# How much contrast does unpolarised light lose as the pitch shrinks?

**Question**

Two coherent plane waves enter a photoresist symmetrically about the normal and print lines of pitch $p$. If I add them as scalars, I get fringes with perfect zeros at every pitch. How does that change when the fields are added as vectors?

I would like to see the contrast derived as a function of pitch for TE, TM and unpolarised light. I also don't see how unpolarised light can form fringes at all, or whether the index in the formula should be that of the resist or that of the immersion fluid. My case is a pitch of 80 nm, a vacuum wavelength of 193 nm and a resist of index 1.70.

---

**Answer**

For two beams of equal strength and vacuum wavelength $\lambda$, in a resist of index $n$, the contrasts are

$$C_{\rm TE}=1,\qquad C_{\rm TM}=\left|1-2\left(\frac{\lambda}{2np}\right)^2\right|,\qquad C_{\rm unpol}=1-\left(\frac{\lambda}{2np}\right)^2 .$$

They hold for $p>\lambda/(2n)$ under the premises below. The last one takes the light to be unpolarised *inside the resist*; section 7 treats light that is unpolarised in the fluid above it.

## 1. Premises and conventions

1. **Medium.** The resist fills the half-space $z>0$. It is homogeneous, isotropic and non-magnetic, with real index $n$. No wave returns from below.

2. **Beams.** Two plane waves travel in the $xz$ plane at angles $+\theta$ and $-\theta$ to the $z$ axis, with $\theta$ measured in the resist and $0<\theta<\pi/2$. The lines run along $y$. The physical field is the real part of $\mathbf E\,e^{-i\omega t}$. TE means that the electric field is along the lines, and TM means that it lies in the $xz$ plane.

3. **Common origin.** Both beams are copies of one source wave, which travels along $z$ with field $a\,\hat{\mathbf y}+b\,\hat{\mathbf x}$. The optics turn each copy about the $y$ axis, direction and field together, and treat the two polarisations alike. Each beam in the resist therefore has the same complex TE amplitude $a$ and the same complex TM amplitude $b$. The origin of $x$ is put where the beams are in phase.

4. **Fluctuations.** The amplitudes $a$ and $b$ may fluctuate, slowly compared with the optical period and with any delay between the beams, and quickly compared with the exposure time. Angle brackets denote the average over the exposure. Unpolarised means $\langle|a|^2\rangle=\langle|b|^2\rangle$ and $\langle ab^*\rangle=0$.

5. **Response.** The resist records $I=\langle|\mathbf E|^2\rangle$. This is the field dependence of the absorbed power per volume, $\tfrac12\omega\varepsilon_0\varepsilon''\langle|\mathbf E|^2\rangle$, where $\varepsilon''$ is the imaginary part of the relative permittivity. We work to lowest order in $\varepsilon''$, so the field is that of the non-absorbing medium.

The pitch $p$ is the full period of $I$, one line plus one space. The contrast is

$$C=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}} .$$

The images will turn out to have the form

$$I(x)=\bar I\left[1+M\cos\frac{2\pi x}{p}\right].\tag{1}$$

The extremes of (1) are $\bar I(1\pm|M|)$, so $C=|M|$. I call $M$ the signed modulation. It is positive when $x=0$ is a bright fringe and negative when $x=0$ is a dark one.

## 2. The pitch fixes the angle

With $k=2\pi n/\lambda$, the two wave vectors are

$$\mathbf k_\pm=k\,(\pm\sin\theta,\;0,\;\cos\theta).$$

Their $z$ components are equal, so the phase difference between the beams does not depend on depth. It is $2kx\sin\theta$, and it advances by $2\pi$ over one pitch. Setting $2kp\sin\theta=2\pi$ gives

$$s\equiv\sin\theta=\frac{\lambda}{2np}.\tag{2}$$

The waves propagate in the resist if $s<1$, which is the condition $p>\lambda/(2n)$. For later use define

$$\varphi=kx\sin\theta=\frac{\pi x}{p},$$

so that the phase factors of the beams are $e^{ikz\cos\theta}e^{\pm i\varphi}$.

Now let the beams arrive from a fluid of index $n_0$, at angles $\pm\theta_0$. The fields on the two sides of the flat surface must match at every $x$, so the $x$ component of each wave vector is conserved. This is Snell's law:

$$n_0\sin\theta_0=n\sin\theta=\frac{\lambda}{2p}.\tag{3}$$

Refraction thus changes the angle and leaves the pitch alone. The fluid decides whether the beams can be delivered: they need a numerical aperture $n_0\sin\theta_0=\lambda/(2p)$, and hence $n_0>\lambda/(2p)$. The angle at which they cross in the resist is set by $n$ through (2).

## 3. Adding the vectors

The rotation about $y$ that takes $\hat{\mathbf z}$ into the direction of $\mathbf k_\pm$ leaves $\hat{\mathbf y}$ unchanged and takes $\hat{\mathbf x}$ into

$$\mathbf e_\pm=(\cos\theta,\;0,\;\mp\sin\theta).$$

These are the TM unit vectors. Each is transverse to its own beam, since $\mathbf k_\pm\cdot\mathbf e_\pm=k(\pm\sin\theta\cos\theta\mp\sin\theta\cos\theta)=0$. The scalar products between the polarisation vectors of the two beams are

$$\hat{\mathbf y}\cdot\hat{\mathbf y}=1,\qquad \hat{\mathbf y}\cdot\mathbf e_\pm=0,\qquad \mathbf e_+\cdot\mathbf e_-=\cos^2\theta-\sin^2\theta=\cos2\theta.\tag{4}$$

The TE fields are parallel at any angle, while the TM fields are inclined to each other by $2\theta$.

By premise 3 the total field is

$$\mathbf E=e^{ikz\cos\theta}\left[(a\,\hat{\mathbf y}+b\,\mathbf e_+)\,e^{i\varphi}+(a\,\hat{\mathbf y}+b\,\mathbf e_-)\,e^{-i\varphi}\right].$$

The $x$ and $y$ components of the two beams have the same sign and combine through $e^{i\varphi}+e^{-i\varphi}=2\cos\varphi$. The $z$ components have opposite signs and combine through $e^{i\varphi}-e^{-i\varphi}=2i\sin\varphi$. Hence

$$\mathbf E=2\,e^{ikz\cos\theta}\,\big(\,b\cos\theta\cos\varphi,\;\;a\cos\varphi,\;\;-i\,b\sin\theta\sin\varphi\,\big).\tag{5}$$

The $z$ component is required by Gauss's law. Leaving out the common factor $e^{ikz\cos\theta}$ after differentiating, we have $\partial_xE_x=-2bk\sin\theta\cos\theta\sin\varphi$ and $\partial_zE_z=+2bk\sin\theta\cos\theta\sin\varphi$, and their sum vanishes as $\nabla\cdot\mathbf E=0$ demands. The TE field points along $y$ and does not vary with $y$, so it needs no such partner.

Taking the squared modulus of (5),

$$|\mathbf E|^2=4|a|^2\cos^2\varphi+4|b|^2\cos^2\theta\,\cos^2\varphi+4|b|^2\sin^2\theta\,\sin^2\varphi.\tag{6}$$

The first two terms are bright at $x=0$ and vanish at $x=p/2$. The third term, which comes from $E_z$, vanishes at $x=0$ and peaks at $x=p/2$. It is a second fringe pattern, displaced by half a pitch, which fills the zeros of the first. There is no term in $ab^*$, because the TE and TM fields occupy different Cartesian components.

## 4. Pure TE and pure TM

For **TE**, put $b=0$ in (6) and use $2\cos^2\varphi=1+\cos2\varphi$:

$$I_{\rm TE}=2\langle|a|^2\rangle\,(1+\cos2\varphi).$$

Since $2\varphi=2\pi x/p$, this is (1) with $M_{\rm TE}=1$. It is the result of your scalar sum.

For **TM**, put $a=0$ and use $2\sin^2\varphi=1-\cos2\varphi$ as well:

$$I_{\rm TM}=2\langle|b|^2\rangle\left[\cos^2\theta\,(1+\cos2\varphi)+\sin^2\theta\,(1-\cos2\varphi)\right].$$

The constant terms add to 1, and the coefficient of $\cos2\varphi$ is $\cos^2\theta-\sin^2\theta$. Therefore

$$I_{\rm TM}=2\langle|b|^2\rangle\,(1+\cos2\theta\,\cos2\varphi).$$

The modulation is the scalar product $\mathbf e_+\cdot\mathbf e_-$ from (4). With $\cos2\theta=1-2{s}^2$ and (2),

$$M_{\rm TM}=1-2\left(\frac{\lambda}{2np}\right)^2,\qquad C_{\rm TM}=|M_{\rm TM}|.\tag{7}$$

The modulation passes through zero at $\theta=\pi/4$, where the two TM fields are perpendicular. The pitch at which this happens is

$$p_{\rm null}=\frac{\lambda}{\sqrt2\,n}.\tag{8}$$

For $\lambda/(2n)<p<p_{\rm null}$ the $E_z$ pattern is stronger than the $E_x$ pattern. Then $M_{\rm TM}<0$, and the TM image is reversed: its bright fringes lie on the dark fringes of the TE image. This is why the contrast in (7) carries an absolute value.

Premise 5 is essential to (7). The magnetic field of each beam is proportional to $\mathbf k_\pm\times\mathbf e_\pm=k\,\hat{\mathbf y}$, so the two TM magnetic fields are parallel and add to $H_y\propto\cos\varphi$. The energy flux along $z$, which is $\tfrac12\,{\rm Re}(E_xH_y^*)$, then varies as $\cos^2\varphi$ and has perfect zeros. The absorbed power lacks these zeros because it includes $|E_z|^2$.

## 5. Unpolarised light

Equation (6) holds at each instant, for whatever values $a$ and $b$ then have. The fringe position $\varphi$ does not involve the phases of $a$ and $b$, because each phase is common to both beams and cancels between them. This is how unpolarised light forms fringes: the TE part of one beam interferes with its own copy in the other beam, and so does the TM part.

Write $A=\langle|a|^2\rangle$ and $B=\langle|b|^2\rangle$. The average of (6) is the sum of the two images of section 4:

$$I=2\left[A\,(1+\cos2\varphi)+B\,(1+\cos2\theta\,\cos2\varphi)\right].$$

Collecting the constant and the oscillating parts gives

$$I=2(A+B)\left[1+\frac{A+B\cos2\theta}{A+B}\,\cos2\varphi\right].$$

Let $f=B/(A+B)$ be the TM share of the mean squared field in the resist. The modulation is then

$$M=(1-f)+f\,(1-2{s}^2)=1-2f\,s^2.\tag{9}$$

It is the weighted mean of the two *signed* modulations. Below $p_{\rm null}$ the TM image therefore subtracts from the TE modulation.

Unpolarised light has $A=B$, so $f=\tfrac12$ and $M=1-s^2=\cos^2\theta$. This is positive for every propagating pair of beams, so it equals the contrast:

$$\boxed{\,C_{\rm unpol}=1-\left(\frac{\lambda}{2np}\right)^2,\qquad p>\frac{\lambda}{2n}\,}\tag{10}$$

We can check this directly on the extremes of (6), with $A=B$. At $x=0$ the first two terms give $I_{\max}=4\langle|a|^2\rangle(2-s^2)$. At $x=p/2$ the third term gives $I_{\min}=4\langle|a|^2\rangle s^2$. Their difference divided by their sum is $1-s^2$, which is (10). All the light in the dark fringe belongs to $E_z$.

The loss $1-C_{\rm unpol}$ grows as $1/p^2$, so halving the pitch quadruples it. The contrast is $\tfrac12$ at $p_{\rm null}$, where the TM half of the light is a uniform background, and it tends to zero as $p\to\lambda/(2n)$, where the reversed TM image cancels the TE modulation.

The signed modulation $M$ is plotted against pitch for $\lambda$ = 193 nm and $n$ = 1.70 in the resist, starting just above the cutoff $\lambda/(2n)$ = 56.8 nm. The unpolarised curve lies midway between the TE and TM curves at every pitch. It passes through $\tfrac12$ at $p_{\rm null}$ = 80.3 nm, where the TM curve changes sign, and falls towards zero as the TM curve approaches $-1$.

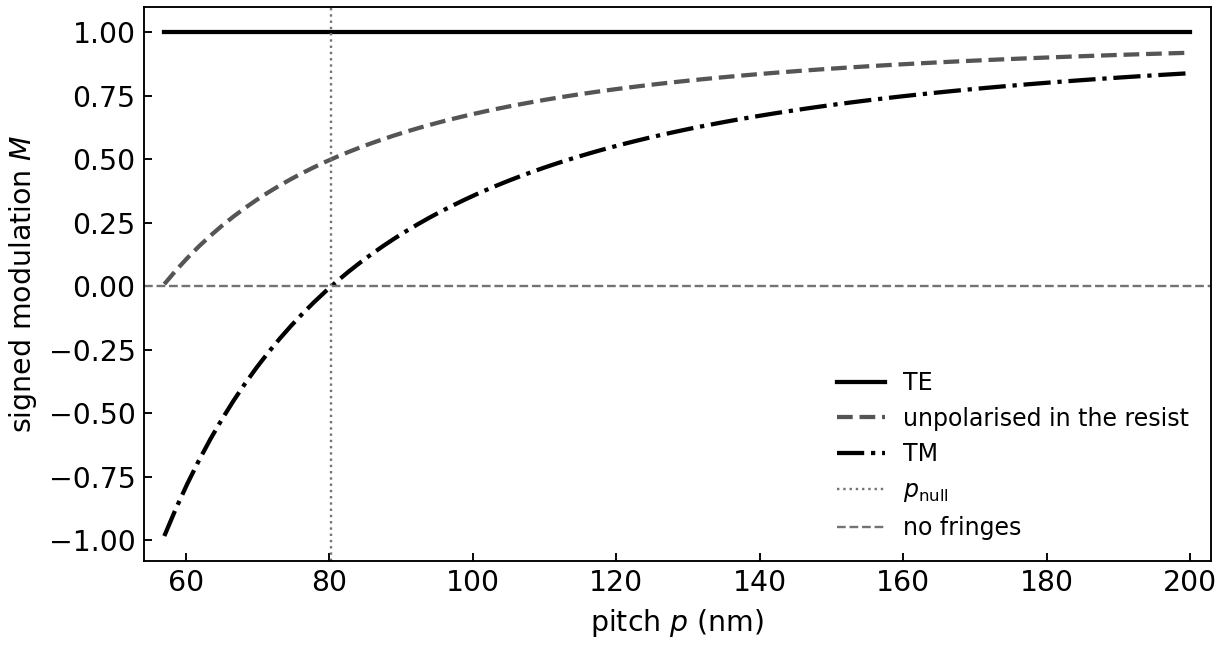

The condition $\langle ab^*\rangle=0$ was not needed, since (6) contains no cross term. Circular polarisation, and linear polarisation at an angle $\pi/4$ to the lines, also have $A=B$ and obey (10).

## 6. Why this is a limit

Relax premise 3 in two ways. Multiply the beams by positive factors $g_+$ and $g_-$, and give the first beam an extra phase $\delta$ that may fluctuate independently of $a$ and $b$. Both changes are taken to be the same for TE and TM. Without the common factor in $z$, the field is

$$\mathbf E=g_+(a\,\hat{\mathbf y}+b\,\mathbf e_+)\,e^{i(\varphi+\delta)}+g_-(a\,\hat{\mathbf y}+b\,\mathbf e_-)\,e^{-i\varphi}.$$

Squaring with the help of (4) and averaging, with $\gamma=\langle e^{i\delta}\rangle$, gives

$$I=(g_+^2+g_-^2)(A+B)+2g_+g_-\,(A+B\cos2\theta)\,{\rm Re}\!\left(\gamma\,e^{2i\varphi}\right).$$

The phase of $\gamma$ shifts the fringes sideways, and its modulus scales their amplitude. Dividing that amplitude by the constant term,

$$C=\frac{2g_+g_-}{g_+^2+g_-^2}\;|\gamma|\;\left|1-2f\,s^2\right|.$$

The first factor is at most 1, because $(g_+-g_-)^2\ge0$. The second is at most 1, because $\gamma$ is an average of numbers of unit modulus. For $f=\tfrac12$ it follows that $C\le1-s^2$, with equality for balanced beams that keep a fixed relative phase. Within this family of two-beam images, no adjustment of beam strengths or phase can exceed (10).

The limit can be turned into a condition on the pitch. For balanced, coherent beams and a target $0<C_t<1$, the requirement $M\ge C_t$ in (9) reads $2f\,s^2\le1-C_t$. Solving for the pitch at $f=\tfrac12$, or for the TM share at a fixed pitch,

$$p\ge\frac{\lambda}{2n\sqrt{1-C_t}}\quad\text{(unpolarised)},\qquad f\le\frac{1-C_t}{2{s}^2}\quad\text{(fixed pitch)}.\tag{11}$$

The modulation also sets how strongly the printed width depends on dose. Take a threshold model, in which the resist switches wherever dose times $I$ exceeds a fixed value, and let $M>0$. Scale the dose $D$ so that the threshold lies at the mean level $\bar I$ when $D=1$. The edges $x=\pm w/2$ of a bright stripe of width $w$ then satisfy

$$D\left[1+M\cos\frac{\pi w}{p}\right]=1.$$

At $D=1$ the width is $w=p/2$, where the cosine is 0 and the sine is 1. Differentiating there gives $dD-(\pi M/p)\,dw=0$, or

$$\frac{dw}{dD}=\frac{p}{\pi M}.\tag{12}$$

With unpolarised light the width is more sensitive to dose than with TE light by the factor $1/(1-s^2)$.

## 7. Light that is unpolarised in the fluid

Suppose now that $A=B$ holds in a non-absorbing, non-magnetic fluid with $\lambda/(2p)<n_0\le n$, which meets the resist at a bare flat surface. Equation (9) still applies, but $f$ must be found from the transmitted fields. By mirror symmetry both beams have the same transmission coefficients, so they stay balanced.

Let $r$ and $t$ be the reflected and transmitted electric amplitudes for unit incident amplitude. For TE, continuity of the tangential electric and magnetic fields gives

$$1+r=t,\qquad n_0\cos\theta_0\,(1-r)=n\cos\theta\;t.$$

For TM, with the sign of $r$ chosen so that the incident and reflected magnetic fields add, the same two conditions give

$$\cos\theta_0\,(1-r)=\cos\theta\;t,\qquad n_0\,(1+r)=n\,t.$$

Eliminating $r$ from each pair yields the Fresnel coefficients

$$t_{\rm TE}=\frac{2n_0\cos\theta_0}{n_0\cos\theta_0+n\cos\theta},\qquad t_{\rm TM}=\frac{2n_0\cos\theta_0}{n\cos\theta_0+n_0\cos\theta}.$$

In their ratio, (3) lets us replace $n_0/n$ by $\sin\theta/\sin\theta_0$:

$$\frac{t_{\rm TM}}{t_{\rm TE}}=\frac{\sin\theta\cos\theta_0+\sin\theta_0\cos\theta}{\sin\theta_0\cos\theta_0+\sin\theta\cos\theta}=\frac{\sin(\theta_0+\theta)}{\sin(\theta_0+\theta)\cos(\theta_0-\theta)}=\frac1{\cos\Delta},$$

where $\Delta=\theta_0-\theta$ is the deflection at the surface. In the resist $B/A=1/\cos^2\Delta$, so

$$f=\frac{1}{1+\cos^2\Delta},\qquad M=1-\frac{2{s}^2}{1+\cos^2\Delta}.\tag{13}$$

Since $f\ge\tfrac12$, this modulation is at most $1-s^2$. It is also positive: $0\le\Delta<\pi/2-\theta$ implies $\cos\Delta>s$, and so $1+\cos^2\Delta>2{s}^2$. The bare surface thus favours TM, and (10) remains an upper limit, reached when $n_0=n$. At a given pitch the fluid index affects the contrast through $f$, while the index in $s$ is that of the resist.

## 8. Your numbers

Take $p$ = 80 nm, $\lambda$ = 193 nm and a model resist with $n$ = 1.70. Equation (2) gives $s$ = 0.7096 and $s^2$ = 0.5035, so each beam travels at $\theta$ = 45.2° in the resist.

By (3) the numerical aperture must be 1.206. This exceeds 1, so the beams cannot be delivered through the flat surface from vacuum. For the fluid I assume a model index $n_0$ = 1.45, which gives $\theta_0$ = 56.3° and $\Delta$ = 11.1°. This assumed index enters the third row of the table, through (13); the other rows follow from (9) without it.

| Polarisation | TM share $f$ | Modulation $M$ | $I_{\min}/I_{\max}$ |
|---|---|---|---|
| TE | 0 | 1 | 0 |
| Unpolarised in the resist | $\tfrac12$ | 0.497 | 0.336 |
| Unpolarised in the model fluid | 0.509 | 0.487 | 0.345 |
| TM | 1 | -0.0069 | 0.986 |

The TM null (8) lies at 80.3 nm, just above your pitch. The TM image is therefore reversed and nearly flat, with a contrast of 0.0069.

By (12), to first order, a dose error of 1 percent changes the printed width by 0.255 nm with TE light and by 0.513 nm with light that is unpolarised in the resist, about twice as much. For a target contrast of 0.7, (11) requires either a pitch of at least 104 nm with unpolarised light, or a TM share of at most 0.298 at your pitch.

At 80 nm pitch the unpolarised contrast limit (10) is **0.497**, against 1 for TE light.